# The hydrolysis ratio of a Sn(IV) aqua complex from partial charges

A metal ion M of charge $z$, bound to $N$ water molecules, can hand protons to the surrounding water:

$$[\mathrm{M(OH_2)}_N]^{z+}\;\rightleftharpoons\;[\mathrm{M(OH)}_h(\mathrm{OH_2})_{N-h}]^{(z-h)+}+h\,\mathrm{H^+_{aq}} .$$

The **hydrolysis ratio** $h$ is the number of protons lost per metal atom, which is also the number of hydroxo ligands. We calculate it for a model of a dissolved tin oxide resist precursor: Sn(IV) with six water ligands ($z=4$, $N=6$) at pH 0. At each **Predict**, write down an answer before reading on.

## 1. Three kinds of site

The model has three premises.

1. The complex keeps its one metal atom and its $N$ oxygen atoms. It holds $2N-h$ hydrogen atoms and has total charge $Q=z-h$. We treat $h$ as a continuous variable in the range $0\le h\le N$.
2. Each atom is a site with a partial charge $\delta_i$, counted in elementary charges and positive for a deficit of electrons. Its energy is
$$e_i(\delta_i)=\chi_i^0\,\delta_i+\tfrac12\,\eta_i\,\delta_i^2 ,$$
where $\chi_i^0$ is the electronegativity of the neutral atom and $\eta_i>0$ is its hardness. The softness is $s_i=1/\eta_i$. An element has the same parameters in every cluster.
3. The energy $E$ of a cluster is the sum of its site energies, with no interaction terms. The charges minimize $E$ at fixed $Q$.

One kind of site for each of M, O and H is the smallest set that distinguishes the three elements of the complex. Energies are measured in a reduced unit, so all quantities are pure numbers. The six values below are assumed, round parameters. The results that follow belong to this model, in which M stands for tin.

| Site | $\chi_i^0$ (assumed) | $\eta_i$ (assumed) |
|---|---|---|
| M | 1.9 | 1.9 |
| O | 3.5 | 2.6 |
| H | 2.1 | 2.0 |

> **Predict.** At the minimum of $E$, what is the same on all sites: the charge, the energy, or the slope of the energy?

The slope is the same. If two slopes differed, moving a little positive charge from the site of larger slope to the site of smaller slope would lower $E$ without changing $Q$. We call the slope $de_i/d\delta_i=\chi_i^0+\eta_i\delta_i$ the electronegativity of the charged site, and write $\chi$ for its common value. Then

$$\delta_i(\chi)=s_i\,(\chi-\chi_i^0). \tag{1}$$

Because every $\eta_i$ is positive, this stationary point is the minimum. Atoms of one element carry equal charges, so the 19 atoms of the aqua ion are described by three charges.

Sum Eq. (1) over all atoms and set the sum equal to $Q$:

$$\chi=\frac{A+Q}{S},\qquad S=\sum_{\text{atoms}}s_i,\qquad A=\sum_{\text{atoms}}s_i\chi_i^0 . \tag{2}$$

For a neutral water molecule, Eq. (2) gives $\chi_{\mathrm w}$ = 2.489, and Eq. (1) gives a hydrogen charge of 0.194.

## 2. The aqueous proton

The solution is a reservoir, or bath, with a fixed electronegativity $\chi_{\mathrm b}$. As a fourth premise, we give it at pH 0 the electronegativity of a proton bound to $n$ water molecules, $\mathrm{H}_{2n+1}\mathrm{O}_n^{+}$. We assume $n$ = 2, which is the ion $\mathrm{H_5O_2^+}$.

> **Predict.** Is $\chi_{\mathrm b}$ above or below the value $\chi_{\mathrm w}$ of neutral water?

It is above. At $\chi=\chi_{\mathrm w}$ the $n$ water molecules would be neutral and the extra hydrogen would carry 0.194, short of the required total of 1. Every $\delta_i$ grows with $\chi$, so $\chi$ has to rise. Equation (2) gives

$$\chi_{\mathrm b}=\frac{(2n+1)\,s_{\mathrm H}\chi_{\mathrm H}^0+n\,s_{\mathrm O}\chi_{\mathrm O}^0+1}{(2n+1)\,s_{\mathrm H}+n\,s_{\mathrm O}} , \tag{3}$$

and the value is $\chi_{\mathrm b}$ = 2.735.

## 3. Taking protons off the complex

For the intact aqua ion, the sums in Eq. (2) are

$$S_0=s_{\mathrm M}+Ns_{\mathrm O}+2Ns_{\mathrm H},\qquad A_0=s_{\mathrm M}\chi_{\mathrm M}^0+Ns_{\mathrm O}\chi_{\mathrm O}^0+2Ns_{\mathrm H}\chi_{\mathrm H}^0 ,$$

with values $S_0$ = 8.834 and $A_0$ = 21.677. Its electronegativity $(A_0+z)/S_0$ is 2.907, above that of the bath.

> **Predict.** Removing a proton takes away one unit of charge and also one hydrogen site. Does the electronegativity of the complex rise or fall?

Each proton lowers $Q$ by 1, $S$ by $s_{\mathrm H}$ and $A$ by $s_{\mathrm H}\chi_{\mathrm H}^0$. Therefore

$$\chi(h)=\frac{A_0+z-h\,(1+s_{\mathrm H}\chi_{\mathrm H}^0)}{S(h)},\qquad S(h)=S_0-h\,s_{\mathrm H} . \tag{4}$$

Differentiate, and use Eq. (1) for the hydrogen charge:

$$\frac{d\chi}{dh}=\frac{-(1+s_{\mathrm H}\chi_{\mathrm H}^0)+s_{\mathrm H}\chi}{S(h)}=-\frac{1-\delta_{\mathrm H}}{S(h)} . \tag{5}$$

The electronegativity falls as long as $\delta_{\mathrm H}<1$. This condition holds at $h=0$, and a falling $\chi$ lowers $\delta_{\mathrm H}$ further, so it holds over the whole range of $h$.

| $h$ | Charge $z-h$ | $\chi(h)$ | $\delta_{\mathrm H}$ |
|---|---|---|---|
| 0 | +4 | 2.907 | 0.403 |
| 1 | +3 | 2.835 | 0.368 |
| 2 | +2 | 2.754 | 0.327 |
| 3 | +1 | 2.663 | 0.281 |
| 4 | 0 | 2.557 | 0.229 |

> **Predict.** Between which two rows does the complex reach the electronegativity of the bath?

The crossing lies between $h=2$ and $h=3$. Call it $h^*$. Multiplied by $S(h)$, the condition $\chi(h)=\chi_{\mathrm b}$ is linear in $h$, and its solution is

$$h^*=\frac{A_0+z-S_0\,\chi_{\mathrm b}}{1+s_{\mathrm H}\chi_{\mathrm H}^0-s_{\mathrm H}\chi_{\mathrm b}} . \tag{6}$$

The model gives $h^*$ = 2.218 at pH 0.

The electronegativity of the complex, Eq. (4) with $z$ = 4 and $N$ = 6, is compared in the figure with the fixed values for the bath at pH 0 and for neutral water. The curve starts above both and falls as protons leave, crossing $\chi_{\mathrm b}$ = 2.735 at $h^*$. It reaches the lower value $\chi_{\mathrm w}$ = 2.489 only at $h$ = 4.58, so a bath of lower electronegativity takes more protons from the complex.

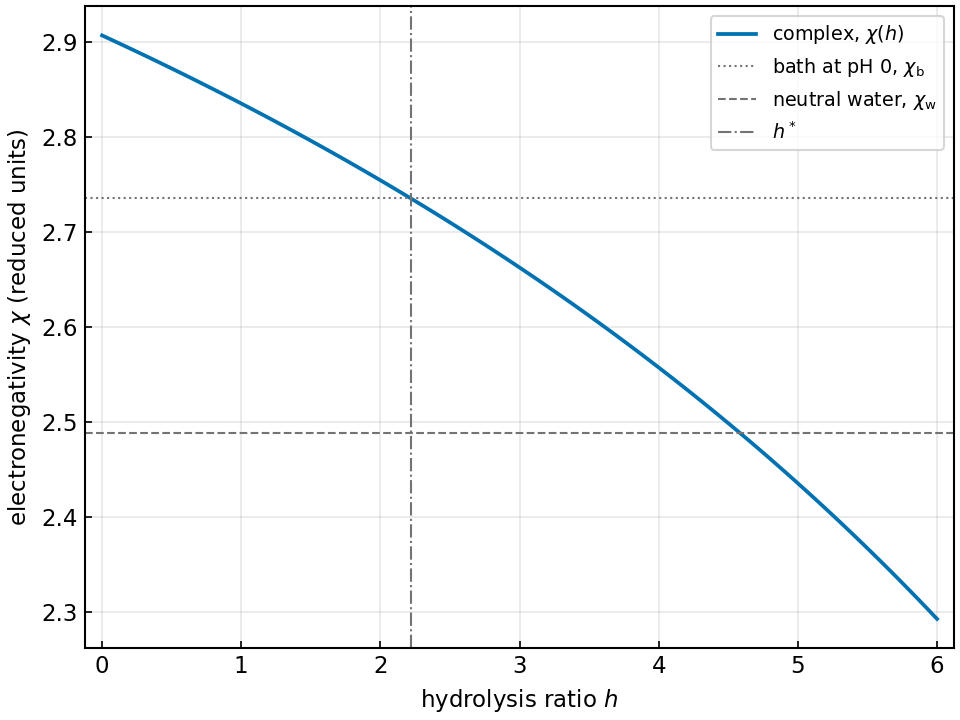

## 4. The same solution in partial charges

Let $\delta_i^{\mathrm b}=\delta_i(\chi_{\mathrm b})$ be the charge that an atom carries at the electronegativity of the bath. Equation (1) gives

- $\delta_{\mathrm M}^{\mathrm b}$ = 0.4396,
- $\delta_{\mathrm O}^{\mathrm b}$ = -0.2941,
- $\delta_{\mathrm H}^{\mathrm b}$ = 0.3176.

At these charges one water ligand carries $\delta_{\mathrm O}^{\mathrm b}+2\delta_{\mathrm H}^{\mathrm b}$ = 0.3412. The metal and its six ligands together carry 2.487. The aqua ion has charge 4, which leaves an excess of 1.513.

> **Predict.** Does the loss of one proton reduce this excess by one unit, by more, or by less?

It reduces the excess by less than one unit. The proton takes away a charge of 1, but it also takes away a site that accommodated $\delta_{\mathrm H}^{\mathrm b}$. The net reduction is $1-\delta_{\mathrm H}^{\mathrm b}$ = 0.6824 per proton. The excess vanishes at

$$\boxed{\,h^*=\frac{z-\delta_{\mathrm M}^{\mathrm b}-N\delta_{\mathrm O}^{\mathrm b}-2N\delta_{\mathrm H}^{\mathrm b}}{1-\delta_{\mathrm H}^{\mathrm b}}\,} \tag{7}$$

and the quotient is again 2.218.

Equations (6) and (7) are the same expression. By Eq. (1), $S_0\chi_{\mathrm b}-A_0=\delta_{\mathrm M}^{\mathrm b}+N\delta_{\mathrm O}^{\mathrm b}+2N\delta_{\mathrm H}^{\mathrm b}$, which identifies the numerators. Likewise $s_{\mathrm H}(\chi_{\mathrm b}-\chi_{\mathrm H}^0)=\delta_{\mathrm H}^{\mathrm b}$ identifies the denominators.

## 5. Why the two electronegativities become equal

Section 1 equalized electronegativities by moving charge between fixed sites. The complex and the bath exchange whole protons, so their equalization needs its own argument.

> **Predict.** Two different clusters have the same $\chi$. Is the energy needed to add a small amount of protons the same for both?

Insert Eq. (1) into the site energy to get $e_i=\tfrac12 s_i[\chi^2-(\chi_i^0)^2]$. Summing over the atoms and using Eq. (2) gives

$$E=\frac{(A+Q)^2}{2S}-\frac B2,\qquad B=\sum_{\text{atoms}}s_i(\chi_i^0)^2 . \tag{8}$$

Adding an amount $dt$ of protons raises $A+Q$ by $(1+s_{\mathrm H}\chi_{\mathrm H}^0)\,dt$, $S$ by $s_{\mathrm H}\,dt$ and $B$ by $s_{\mathrm H}(\chi_{\mathrm H}^0)^2\,dt$. The energy per added proton, $\mu=dE/dt$, is then

$$\mu=\chi-\tfrac12 s_{\mathrm H}(\chi-\chi_{\mathrm H}^0)^2=\chi_{\mathrm H}^0+\tfrac12\eta_{\mathrm H}\left[1-(1-\delta_{\mathrm H})^2\right]. \tag{9}$$

The answer is yes: the composition of the cluster enters $\mu$ through $\chi$ alone. Moreover $d\mu/d\chi=1-\delta_{\mathrm H}$, so for $\delta_{\mathrm H}<1$ equal values of $\mu$ imply equal values of $\chi$.

Let the bath accept protons at the fixed energy $\mu_{\mathrm b}=\mu(\chi_{\mathrm b})$. Up to a constant, the energy of complex and bath together is $G(h)=E(h)+h\,\mu_{\mathrm b}$. With Eq. (5),

$$\frac{dG}{dh}=\mu_{\mathrm b}-\mu\big(\chi(h)\big),\qquad \frac{d^2G}{dh^2}=\frac{(1-\delta_{\mathrm H})^2}{S(h)}>0 .$$

The first derivative vanishes at $h^*$ and the second is positive. Equalizing the electronegativities therefore minimizes $G$.

> **Predict.** A single complex loses a whole number of protons. Which whole number gives the lowest $G$?

Since $G$ is convex, it is enough to compare the two neighbours of $h^*$. From Eq. (8), $G(2)-G(h^*)$ = 0.0014 and $G(3)-G(h^*)$ = 0.0194. The model's complex of lowest energy at pH 0 is $[\mathrm{Sn(OH)_2(OH_2)_4}]^{2+}$.

## 6. Comparison with the general statement

Now replace the parabolas by any differentiable, strictly convex site energies $e_i(\delta_i)$ whose slopes can take the value $\chi_{\mathrm b}$. Keep the other premises.

> **Predict.** Which of Eqs. (6) and (7) survives?

Equation (7) survives. Strict convexity makes the condition $de_i/d\delta_i=\chi$ define one increasing function $\delta_i(\chi)$ for each element. If the complex has the electronegativity of the bath, its atoms carry the charges $\delta_i^{\mathrm b}$, and these must add up to its total charge:

$$z-h=\delta_{\mathrm M}^{\mathrm b}+N\delta_{\mathrm O}^{\mathrm b}+(2N-h)\,\delta_{\mathrm H}^{\mathrm b} . \tag{10}$$

Collecting the terms in $h$ gives Eq. (7), provided $\delta_{\mathrm H}^{\mathrm b}\ne1$. The result describes a hydroxo-aqua complex when it lies between 0 and $N$. Equation (6) is the special case in which the charges are linear in $\chi$.

For a numerical comparison, take the nonlinear law $\chi=\chi_i^0+(\eta_i/b)\sinh(b\,\delta_i)$ with an assumed $b$ = 2. It inverts to

$$\delta_i(\chi)=\frac1b\,\operatorname{arsinh}\frac{b\,(\chi-\chi_i^0)}{\eta_i},$$

which reduces to Eq. (1) as $b\to0$. Find $\chi_{\mathrm b}$ by requiring the charges of $\mathrm{H_5O_2^+}$ to sum to 1, then apply Eq. (7).

| Quantity | Quadratic sites | Nonlinear law |
|---|---|---|
| $\chi_{\mathrm b}$ | 2.735 | 2.758 |
| $\delta_{\mathrm M}^{\mathrm b}$ | 0.4396 | 0.4054 |
| $\delta_{\mathrm O}^{\mathrm b}$ | -0.2941 | -0.2719 |
| $\delta_{\mathrm H}^{\mathrm b}$ | 0.3176 | 0.3088 |
| $h^*$ from Eq. (7) | 2.218 | 2.200 |
| $\chi$ of the complex at $h^*$ | 2.735 | 2.758 |

The last row comes from solving the charge balance of the complex for its own $\chi$. In both columns it reproduces the first row. The site energies determine the partial charges, and Eq. (7) turns those charges into $h^*$.

## 7. Changing the pH

Return to the quadratic sites. The pH is $-\log_{10}a$, where $a$ is the proton activity, and the chemical potential of the proton is a constant plus $k_{\mathrm B}T\ln a$. We identify $\mu_{\mathrm b}$ with this chemical potential, so at fixed temperature it is linear in pH. To fix its slope in the reduced unit, we assume that the neutral water molecule represents the bath at $\mathrm{pH_w}$ = 7.

> **Predict.** Use Eq. (9) to find a function of the hydrogen charge that is linear in pH. Which way does $h^*$ move as the pH rises?

With $u=1-\delta_{\mathrm H}^{\mathrm b}$, Eq. (9) shows that $u^2$ is linear in pH:

$$u^2=u_0^2+(u_{\mathrm w}^2-u_0^2)\,\frac{\mathrm{pH}}{\mathrm{pH_w}} . \tag{11}$$

The end values are $u_0$ = 0.6824 at pH 0 and $u_{\mathrm w}$ = 0.8056 for neutral water, and we take the positive root. Substituting $\chi_{\mathrm b}=\chi_{\mathrm H}^0+\eta_{\mathrm H}(1-u)$ into Eq. (6) gives

$$h^*=\eta_{\mathrm H}S_0-\frac Cu,\qquad C=S_0(\chi_{\mathrm H}^0+\eta_{\mathrm H})-A_0-z . \tag{12}$$

Here $C$ = 10.543 is positive and $u$ grows with pH, so $h^*$ rises. It goes from 2.22 at pH 0 to 4.58 at pH 7, staying between 0 and $N$. The complex is neutral when $h^*=z$, that is, at $u=C/(\eta_{\mathrm H}S_0-z)$. By Eq. (11) the model reaches this point at pH 4.94.

## 8. Two last predictions

> **Predict.** At pH 0, does a more electronegative metal of the same hardness lose more protons or fewer?

It loses more. In Eq. (7), $\chi_{\mathrm M}^0$ enters through $\delta_{\mathrm M}^{\mathrm b}=s_{\mathrm M}(\chi_{\mathrm b}-\chi_{\mathrm M}^0)$, so

$$\frac{\partial h^*}{\partial\chi_{\mathrm M}^0}=\frac{s_{\mathrm M}}{1-\delta_{\mathrm H}^{\mathrm b}} ,$$

which equals 0.771. Such a metal accommodates less positive charge at the electronegativity of the bath, and the larger excess must leave with protons.

> **Predict.** Suppose that pH 0 is represented by a proton on 3 water molecules, a second assumed choice. Does $h^*$ rise or fall?

It rises. Equation (3) now gives the lower value $\chi_{\mathrm b}$ = 2.662. Since $\chi(h)$ decreases with $h$, the crossing moves to a larger hydrolysis ratio: $h^*$ = 3.01, against 2.22 for the bath of $\mathrm{H_5O_2^+}$.